# Similarity law for kinetically controlled filling maps

Two trenches of the same shape but different width $w$ have the same filling outcome if they agree in four quantities:

$$
a=\frac hw,\qquad r=\frac{v_1}{v_0},\qquad p=\frac{kCw}{v_0},\qquad \text{initial }q\text{ at each scaled position.}
$$

Here $h$ is the trench depth, $C$ the accelerator concentration, $k$ its uptake constant and $q$ its adsorbed amount per surface site. The growth speed is $v_0$ on a surface without accelerator and $v_0+v_1$ on a saturated one. At fixed $k$, $v_0$, $v_1$, shape and initial $q$, equal $p$ means equal $Cw$, so equivalent concentrations scale as $1/w$.

This page derives the law and then shows it in a model with two kinds of flat front, a bottom and two sidewalls, which is solved in closed form.

## Premises and general derivation

- The metal surface moves along its normal into the electrolyte with speed $V=v_0+v_1\theta$.
- $C$ is uniform and constant, and $k$, $v_0$, $v_1$ are the same everywhere.
- Let $q$ be the adsorbed amount per surface site and $\theta=\min(q,1)$ the active coverage. Any amount beyond one per site stays on the surface and changes neither speed nor uptake.
- Adsorbate is neither desorbed nor buried. The uptake rate per site is $kC(1-\theta)$.

Follow a surface element of length $d\ell$ along its normal. Conservation reads

$$
\frac{d(q\,d\ell)}{dt}=kC(1-\theta)\,d\ell .
$$

Take the curvature $\kappa$ as positive where the centre of curvature lies in the electrolyte. Growth then shortens the element at the relative rate $\kappa V$, and

$$
\frac{dq}{dt}=kC(1-\theta)+\kappa Vq .
$$

Measure lengths in $w$ and time in $w/v_0$, so that $\tau=v_0t/w$ and $\tilde\kappa=w\kappa$:

$$
\frac{V}{v_0}=1+r\theta,\qquad
\frac{dq}{d\tau}=p(1-\theta)+\tilde\kappa(1+r\theta)q .
$$

The scaled starting shape of a rectangular trench is fixed by $a$. At corners, the adsorbate of lost surface is passed on by a rule that has no length or time of its own. The scaled problem therefore contains the four listed quantities and no others. If its solution is unique, equal quantities give equal scaled histories and equal outcomes.

## The smallest model

The trench has one flat bottom and two flat sidewalls. The fronts stay flat up to the original mouth plane, and no adsorbate crosses that plane. At $t=0$ the bottom has $q=1$ and the sidewalls have coverage $\theta_0<1$. Adsorbate from surface lost at the bottom corners goes to the bottom and spreads evenly.

**Bottom.** Let $W$ be the current bottom width and $M$ the adsorbed amount on the bottom, expressed as the length it would cover at one per site. While the bottom is saturated, its uptake is zero and

$$
\dot M=2\theta_s(v_0+v_1)\ge 0,\qquad \dot W=-2(v_0+v_1\theta_s)<0 ,
$$

where $\theta_s$ is the sidewall coverage. Since $M=W$ at the start, $M\ge W$ afterwards. The bottom stays saturated and, if the sidewalls have not met before, reaches the mouth plane at

$$
T=\frac{h}{v_0+v_1}.
$$

**Sidewalls.** They are flat, so $\dot\theta_s=kC(1-\theta_s)$ and

$$
\theta_s(t)=1-(1-\theta_0)e^{-kCt}.
$$

Integrating $v_0+v_1\theta_s$ from $0$ to $T$ gives the distance that each sidewall would travel if nothing stopped it:

$$
s(T)=h-\frac{v_1(1-\theta_0)}{kC}\left(1-e^{-kCT}\right).
$$

**Outcome.** Filling is bottom-up if the bottom reaches the mouth plane before the sidewalls meet, which means $s(T)<w/2$. If $s(T)>w/2$, the sidewalls meet first and leave a seam. In scaled form the bottom-up condition is

$$
\boxed{\,a-\frac{r(1-\theta_0)}{p}\left(1-e^{-pa/(1+r)}\right)<\frac12\,}
$$

The width, the speeds and the concentration enter through $a$, $r$ and $p$ alone.

## The boundary in closed form

Define

$$
x=\frac{pa}{1+r}=kCT,\qquad
g=\frac{(a-\frac12)(1+r)}{a\,r\,(1-\theta_0)} .
$$

The bottom-up condition becomes

$$
\frac{1-e^{-x}}{x}>g .
$$

The left side equals $\int_0^1e^{-xu}\,du$, so it falls steadily from 1 to 0 as $x$ grows. For $0<g<1$ there is one boundary value,

$$
x_*=\frac1g+W_0\!\left(-\frac1g e^{-1/g}\right),
$$

where $W_0$ is the principal branch of the Lambert function. The boundary concentration is

$$
C_*=\frac{x_*(1+r)}{a}\,\frac{v_0}{k\,w}.
$$

Filling is bottom-up for $C<C_*$. In this model the bottom is saturated from the start, so a higher $C$ speeds up the sidewalls alone. At fixed $a$, $r$, $\theta_0$, $k$ and $v_0$, the boundary obeys $C_*\propto1/w$.

## Numbers: from 200 nm to 100 nm

Take a model copper bath in which $v_0$ belongs to a surface covered by PEG–chloride suppressor and SPS supplies the accelerator. All kinetic values are assumed:

- $v_0=$ 0.5 nm/s and $v_1=$ 5 nm/s, so $r=$ 10
- $k=$ 1 m³/(mol s)
- initial sidewall coverage $\theta_0=$ 0.05

The aspect ratio is also assumed, $a=$ 2. These values give $g=$ 0.868, $x_*=$ 0.289 and a boundary at $p_*=$ 1.59.

| Width (nm) | Depth (nm) | $T$ (s) | $C_*$ (mol/m³) |
|---|---|---|---|
| 200 | 400 | 72.7 | 0.00398 |
| 100 | 200 | 36.4 | 0.00795 |

Halving the width doubles $C_*$ and halves the time. Four points of the filling map show the same rule:

| Width (nm) | $C$ (mol/m³) | $p$ | $s(T)/w$ | Outcome |
|---|---|---|---|---|
| 200 | 0.003 | 1.20 | 0.448 | bottom-up |
| 100 | 0.006 | 1.20 | 0.448 | bottom-up |
| 200 | 0.006 | 2.40 | 0.600 | seam |
| 100 | 0.012 | 2.40 | 0.600 | seam |

Rows 1 and 2 are equivalent, and so are rows 3 and 4. Rows 2 and 3 have the same concentration but different outcomes: keeping $C$ while changing $w$ moves the trench to another point of the map.

The accelerator concentration $C$ is plotted against the trench width $w$ for the boundary $C_*$ and for the two values of $p$ in the table, with $a=$ 2, $\theta_0=$ 0.05, $v_0=$ 0.5 nm/s, $v_1=$ 5 nm/s and $k=$ 1 m³/(mol s) held fixed. Each pair of equivalent points lies on one curve of equal $p$, the bottom-up pair below the boundary and the seam pair above it. All three curves fall as $1/w$, so a horizontal step at constant $C$ can cross the boundary.

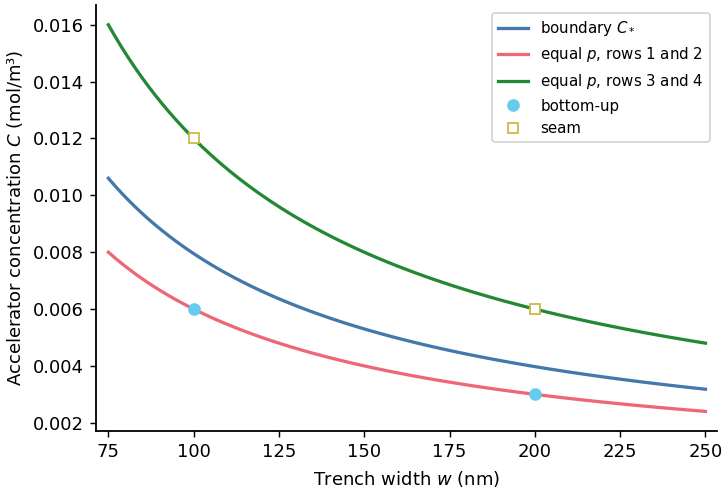

## Comparison with the general statement

| General statement | Two-front model |
|---|---|
| Shape enters through $h/w$ | $a$ in the boxed condition |
| Kinetics enter through $v_1/v_0$ and $kCw/v_0$ | $r$ and $p$ in the boxed condition |
| Initial $q$ enters at each scaled position | 1 on the bottom, $\theta_0$ on the sidewalls |
| Equivalent concentrations scale as $1/w$ | $C_*w$ is constant |
| Times scale as $w/v_0$ | $T=(w/v_0)\,a/(1+r)$ |

The scaling holds for every problem that meets the general premises. The value of $p_*$ and the side on which filling is bottom-up belong to the two-front model and its initial state.

## Using the law

**The initial adsorbed amount must match too.** Suppose initially bare sidewalls acquire $\theta_0$ by soaking without growth for a time $t_p$ in the same bath. Then $\theta_0=1-e^{-kCt_p}$. If $C$ is doubled for half the width, $t_p$ must be halved to keep $\theta_0$.

**Concentration is not the only route.** At fixed $C$ and $k$, halving both $v_0$ and $v_1$ along with $w$ also preserves $r$ and $p$. The time $T$ then stays the same, because depth and speed are halved together.